\section*{Notes on the closed recursion for a uniform layer}

\paragraph{The lines under comment.}
For a layer of constant strain and composition, the scaled ratio $X$ of diffracted to incident amplitude obeys
\begin{equation}
-i\,\frac{dX}{dT}=X^2-2\eta X+1 ,
\label{riccati}
\end{equation}
and is given by
\begin{equation}
X(T)=\eta+s\,\frac{S_1+S_2}{S_1-S_2},\qquad s=\sqrt{\eta^2-1},
\label{closed}
\end{equation}
\begin{equation}
S_1=(X_0-\eta+s)\,e^{-isT},\qquad S_2=(X_0-\eta-s)\,e^{isT}.
\label{S}
\end{equation}
Here $T$ is a scaled height above the bottom of the layer, $X_0=X(0)$, and $\eta$ is a scaled deviation from the Bragg condition. The comments below derive these lines and fix the signs, the scales and the value of $X_0$.

\paragraph{Comment 1: the premises and the sign convention.}
Fields carry the time factor $e^{-i\omega t}$, so an absorbing medium has $\operatorname{Im}\chi_0>0$. The axis $z$ points into the crystal and $x$ runs along the surface. A plane wave of wavelength $\lambda$ and wave number $k=2\pi/\lambda$ arrives at the glancing angle $\theta$, with its electric field along $y$. Write $u=\sin\theta$. The reflecting planes are parallel to the surface and have spacing $d$. Thus the reciprocal vector is $\mathbf H=(0,0,-H)$ with $H=2\pi/d$. The susceptibility is
\begin{equation}
\chi(\mathbf r)=\chi_0+\chi_H e^{i\mathbf H\cdot\mathbf r}+\chi_{-H}e^{-i\mathbf H\cdot\mathbf r},
\label{chi}
\end{equation}
with constant coefficients inside the layer and $\chi_H\chi_{-H}\neq0$.

The field $E(x,z)$ along $y$ has zero divergence, since it does not depend on $y$. Maxwell's equations therefore reduce to
\begin{equation}
\nabla^2E+k^2(1+\chi)E=0 .
\label{wave}
\end{equation}

Two further premises turn this into the Takagi--Taupin equations. First, two waves are kept:
\begin{equation}
E=E_0(z)e^{i\mathbf k_0\cdot\mathbf r}+E_H(z)e^{i\mathbf k_H\cdot\mathbf r},\qquad \mathbf k_H=\mathbf k_0+\mathbf H ,
\label{twobeam}
\end{equation}
where $\mathbf k_0=(k\cos\theta,0,ku)$ is the vacuum wave vector. Secondly, the amplitudes vary slowly, so that $E_0''$ and $E_H''$ are dropped.

\paragraph{Comment 2: where the deviation term comes from.}
For any $a$,
\begin{equation}
\frac{d^2}{dz^2}\left(Fe^{iaz}\right)=\left(F''+2iaF'-a^2F\right)e^{iaz}.
\end{equation}
Insert \eqref{twobeam} in \eqref{wave}, drop the second derivatives, and collect the terms with the factors $e^{i\mathbf k_0\cdot\mathbf r}$ and $e^{i\mathbf k_H\cdot\mathbf r}$. The products $\chi_{-H}E_0$ and $\chi_HE_H$ belong to the wave vectors $\mathbf k_0-\mathbf H$ and $\mathbf k_0+2\mathbf H$, which the two-wave premise leaves out. What remains is
\begin{align}
2iku\,E_0'+k^2(\chi_0E_0+\chi_{-H}E_H)&=0,\label{raw0}\\
2i(ku-H)E_H'+(k^2-|\mathbf k_H|^2)E_H+k^2(\chi_0E_H+\chi_HE_0)&=0.\label{rawH}
\end{align}
The bracket in the second line is
\begin{equation}
k^2-|\mathbf k_H|^2=k^2-k^2\cos^2\theta-(ku-H)^2=H(2ku-H).
\end{equation}
Define the Bragg value $g=\sin\theta_B=\lambda/(2d)$. Then $H=2kg$, and the bracket becomes $k^2\beta$ with
\begin{equation}
\beta=4g(u-g).
\label{beta}
\end{equation}
The derivative terms contain the direction cosines $u$ and $(ku-H)/k=u-2g$. At the Bragg angle these are $g$ and $-g$. The last premise is to use these values in the derivative terms, while the difference $u-g$ is kept in $\beta$. This gives
\begin{align}
E_0'&=\frac{ik}{2g}\left(\chi_0E_0+\chi_{-H}E_H\right),\label{tt0}\\
E_H'&=-\frac{ik}{2g}\left[\chi_HE_0+(\chi_0+\beta)E_H\right].\label{ttH}
\end{align}
The opposite signs in front express that one wave travels down and the other up.

\paragraph{Comment 3: from two linear equations to one quadratic one.}
Let $R=E_H/E_0$. The quotient rule gives $R'=E_H'/E_0-R\,E_0'/E_0$, and hence
\begin{equation}
\frac{dR}{dz}=-\frac{ik}{2g}\left[\chi_{-H}R^2+(2\chi_0+\beta)R+\chi_H\right].
\label{Req}
\end{equation}
The square comes from the second term of the quotient rule: the diffracted wave is scattered back into the incident one.

To make the outer coefficients equal, set
\begin{equation}
C=\sqrt{\chi_H\chi_{-H}},\qquad R=\frac{\chi_H}{C}\,X .
\label{scale}
\end{equation}
After division by $\chi_H/C$, the quadratic term has the coefficient $\chi_{-H}\chi_H/C=C$, and the constant term is also $C$. Let $\tau=-z$ be the height above the bottom of the layer, which lies at $z=0$. With
\begin{equation}
T=\frac{kC\tau}{2g}=\frac{\pi C\tau}{\lambda\sin\theta_B},\qquad
\eta=-\frac{\beta+2\chi_0}{2C},
\label{params}
\end{equation}
equation \eqref{Req} becomes $dX/dT=i(X^2-2\eta X+1)$, which is \eqref{riccati}. The change from depth to height supplies the sign.

Either root may be taken for $C$. Replacing $C$ by $-C$ reverses $X$, $\eta$ and $T$ together, which leaves \eqref{riccati} and the physical ratio $R$ unchanged. If $C$ is complex, $T$ runs along a straight line in the complex plane. The steps below are algebra and differentiation of exponentials, and hold there too.

\paragraph{Comment 4: why the division by $E_0$ is allowed.}
Suppose $\chi_H=\chi_{-H}$ and write $q=\operatorname{Im}\chi_0$, $m=\operatorname{Im}\chi_H$. Let $\beta$ be real. From \eqref{tt0} and \eqref{ttH},
\begin{equation}
\frac{d}{dz}\left(|E_0|^2-|E_H|^2\right)=-\frac{k}{g}\left[q\left(|E_0|^2+|E_H|^2\right)+2m\operatorname{Re}(E_0^*E_H)\right].
\label{flux}
\end{equation}
Since $2|\operatorname{Re}(E_0^*E_H)|\le|E_0|^2+|E_H|^2$, the square bracket is not negative if $q\ge|m|$. The net downward flux $|E_0|^2-|E_H|^2$ then cannot decrease on the way up. If it is positive at the bottom, it is positive throughout the layer. Therefore $E_0$ does not vanish, $R$ is finite, and $|R|<1$.

\paragraph{Comment 5: solving without logarithms.}
Separation of variables leads to a logarithm of a complex quantity and a question of branches. A linear equation for a suitable quotient avoids it. Let $Y=X-\eta$. Completing the square in \eqref{riccati} gives
\begin{equation}
\frac{dY}{dT}=i(Y^2-s^2).
\label{Y}
\end{equation}
For $s\neq0$ the constants $Y=s$ and $Y=-s$ are solutions. Take $Y_0=X_0-\eta\neq-s$. By uniqueness of solutions, $Y$ does not reach $-s$ later, and one may define
\begin{equation}
Q=\frac{Y-s}{Y+s}.
\end{equation}
Its derivative is
\begin{equation}
\frac{dQ}{dT}=\frac{2s}{(Y+s)^2}\frac{dY}{dT}
=\frac{2is(Y-s)(Y+s)}{(Y+s)^2}=2isQ .
\end{equation}
Hence
\begin{equation}
Q(T)=\frac{X_0-\eta-s}{X_0-\eta+s}\,e^{2isT}=\frac{S_2}{S_1},
\end{equation}
with $S_1$ and $S_2$ from \eqref{S}. Solving the definition of $Q$ for $Y$ gives $Y=s(1+Q)/(1-Q)$. Multiplication of numerator and denominator by $S_1$ yields \eqref{closed}.

In the excluded case $Y_0=-s$ one has $S_1=0$. Formula \eqref{closed} then gives $Y=-s$, the constant solution, so it covers this case as well. At $T=0$, $S_1+S_2=2(X_0-\eta)$ and $S_1-S_2=2s$, which returns $X=X_0$.

\paragraph{Comment 6: the root at $\eta=\pm1$.}
At $s=0$ the quotient in \eqref{closed} reads zero times a quantity divided by zero. Write the exponentials as sines and cosines:
\begin{align}
S_1+S_2&=2(X_0-\eta)\cos sT-2is\sin sT,\\
S_1-S_2&=2s\cos sT-2i(X_0-\eta)\sin sT .
\end{align}
Put \eqref{closed} over a common denominator and use $\eta^2-s^2=1$. The result is
\begin{equation}
X(T)=\frac{sX_0\cos sT+i(1-\eta X_0)\sin sT}{s\cos sT+i(\eta-X_0)\sin sT}.
\label{moebius}
\end{equation}
Reversing the sign of $s$ reverses numerator and denominator together. Thus the branch of the square root does not matter. Divide both by $s$ and let $s\to0$, where $\sin(sT)/s\to T$:
\begin{equation}
X(T)=\frac{X_0+i(1-\eta X_0)T}{1+i(\eta-X_0)T},\qquad \eta=\pm1 .
\label{edge}
\end{equation}
Direct differentiation confirms that \eqref{edge} satisfies \eqref{riccati} at both values of $\eta$.

For $\eta=0$ and $X_0=0$, $s=i$ and \eqref{moebius} gives $X=i\tanh T$. With real $T$ its modulus stays below one.

\paragraph{Comment 7: what the layer thickness does.}
If $sT=n\pi$ with a positive integer $n$ and $s\neq0$, then \eqref{moebius} gives $X(T)=X_0$. At these angles the layer returns the ratio that it received from below. For real $\chi_0$ and $C$ and a layer of thickness $t$, let $T$ now denote the value at $\tau=t$. The condition is $\eta^2T^2=n^2\pi^2+T^2$. Inserting \eqref{beta} and \eqref{params} yields
\begin{equation}
u_n=g-\frac{\chi_0}{2g}\pm\frac{1}{kt}\sqrt{n^2\pi^2+T^2}.
\label{fringe}
\end{equation}
In the limit $T\to0$ at fixed $kt$, successive $n$ on one side are separated by $\pi/(kt)=\lambda/(2t)$ in $\sin\theta$. The term $-\chi_0/(2g)$ is the refraction shift of the centre.

\paragraph{Comment 8: the starting value from a thick substrate.}
Apply \eqref{closed} to the substrate, with no diffracted wave entering at its back face, so $X=0$ there. Choose the sign of $s$ such that $\operatorname{Im}(sC)<0$, assuming that this imaginary part is not zero. As the thickness grows, $S_1$ decays and $S_2$ grows. The coefficient of $S_2$ is $-(\eta+s)$, which is not zero because $(\eta+s)(\eta-s)=1$. Therefore
\begin{equation}
X_{\mathrm{sub}}=\eta_{\mathrm{sub}}-s_{\mathrm{sub}} .
\label{sub}
\end{equation}
This is the stationary root of \eqref{riccati} selected by the condition $\operatorname{Im}(sC)<0$.

\paragraph{Comment 9: what is continuous at an interface.}
Within the first-order equations, the incident and diffracted parts of the field are each continuous. The quantity to pass on is their ratio $R$, since $X$ contains material coefficients. Refer the susceptibility coefficients of each layer $j$ to an origin at its own bottom. At its top, the ratio of the complete waves contains the factor $e^{i\mathbf H\cdot\mathbf r}=e^{iH_jt_j}$. Hence the next layer starts with
\begin{equation}
X_{0,j+1}=\frac{C_{j+1}}{\chi_{H,j+1}}\,\frac{\chi_{H,j}}{C_j}\,X_j\,e^{iH_jt_j}.
\label{join}
\end{equation}
If $t_j$ is a whole number of spacings $d_j$, the phase factor is one. At the interface between substrate and first layer, place both origins on the interface. No phase factor then arises. If also $C=-\chi_H$ in both media, $X$ itself passes unchanged from substrate to layer.

\paragraph{Comment 10: a SiGe layer on Si in the 004 reflection.}
Take a layer 50 nm thick and a wavelength of 0.154 nm. The material parameters are those of a model system. The substrate has an assumed 004 spacing of 0.136 nm, and the layer spacing is larger by an assumed 1 percent. For both media let
\begin{equation}
\chi_0=-p+iq,\qquad \chi_H=\chi_{-H}=-h+im,\qquad C=h-im ,
\end{equation}
with these assumed values, all in ppm:

\begin{center}
\begin{tabular}{lcccc}
medium & $p$ & $q$ & $h$ & $m$\\
substrate & 15 & 0.35 & 8 & 0.3\\
layer & 18 & 0.5 & 9.6 & 0.45
\end{tabular}
\end{center}

Set the angle to the refraction-corrected centre of the layer peak, $u=g_L+p_L/(2g_L)$. This is $\theta=$ 34.10 degrees. By \eqref{params} the real part of $\beta_L+2\chi_{0,L}$ vanishes there, so $\eta_L=-iq_L/C_L$.

The calculation then runs upwards:
\begin{enumerate}
\item For the substrate, \eqref{params} gives $\operatorname{Re}\eta_{\mathrm{sub}}=$ 792. The root with $\operatorname{Im}(sC)<0$ in \eqref{sub} has modulus $|X_{\mathrm{sub}}|=$ 0.0631 percent.
\item Because $C=-\chi_H$ in both media, $X_0=X_{\mathrm{sub}}$.
\item The layer has $|T|=$ 0.0175. Inserting $T$, $\eta_L$ and $X_0$ in \eqref{closed} gives the ratio at the surface, with $|X|=$ 1.75 percent.
\end{enumerate}

Since $|\chi_H/C|=1$, the reflectivity is $|R|^2=|X|^2$, which equals 305.8 ppm. With $X_0=0$ in place of the substrate value, the same formula gives 305.2 ppm. The substrate wave thus changes the model's reflectivity at this angle by 0.198 percent, relative to the layer alone.

The layer on its substrate is compared with the layer alone over a range of thicknesses, at the same angle $\theta=$ 34.10 degrees and with the same material parameters. For the thinnest layers the reflectivity with the substrate stays close to the substrate's own 0.398 ppm, while that of the layer alone falls well below it. With growing thickness the two curves merge, rise together and finally level off.

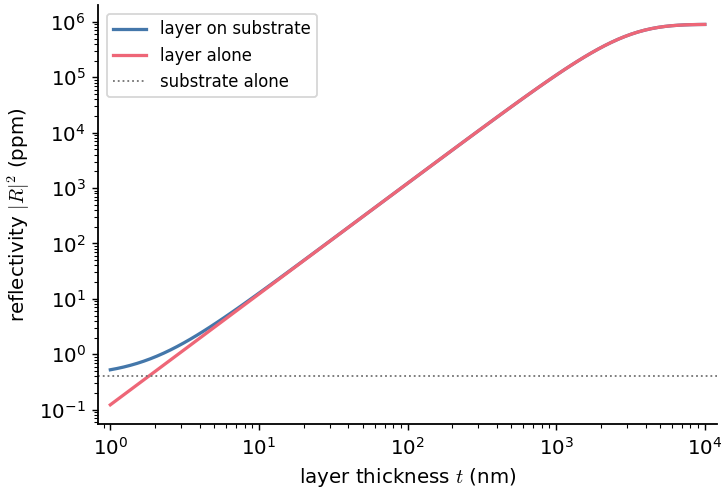

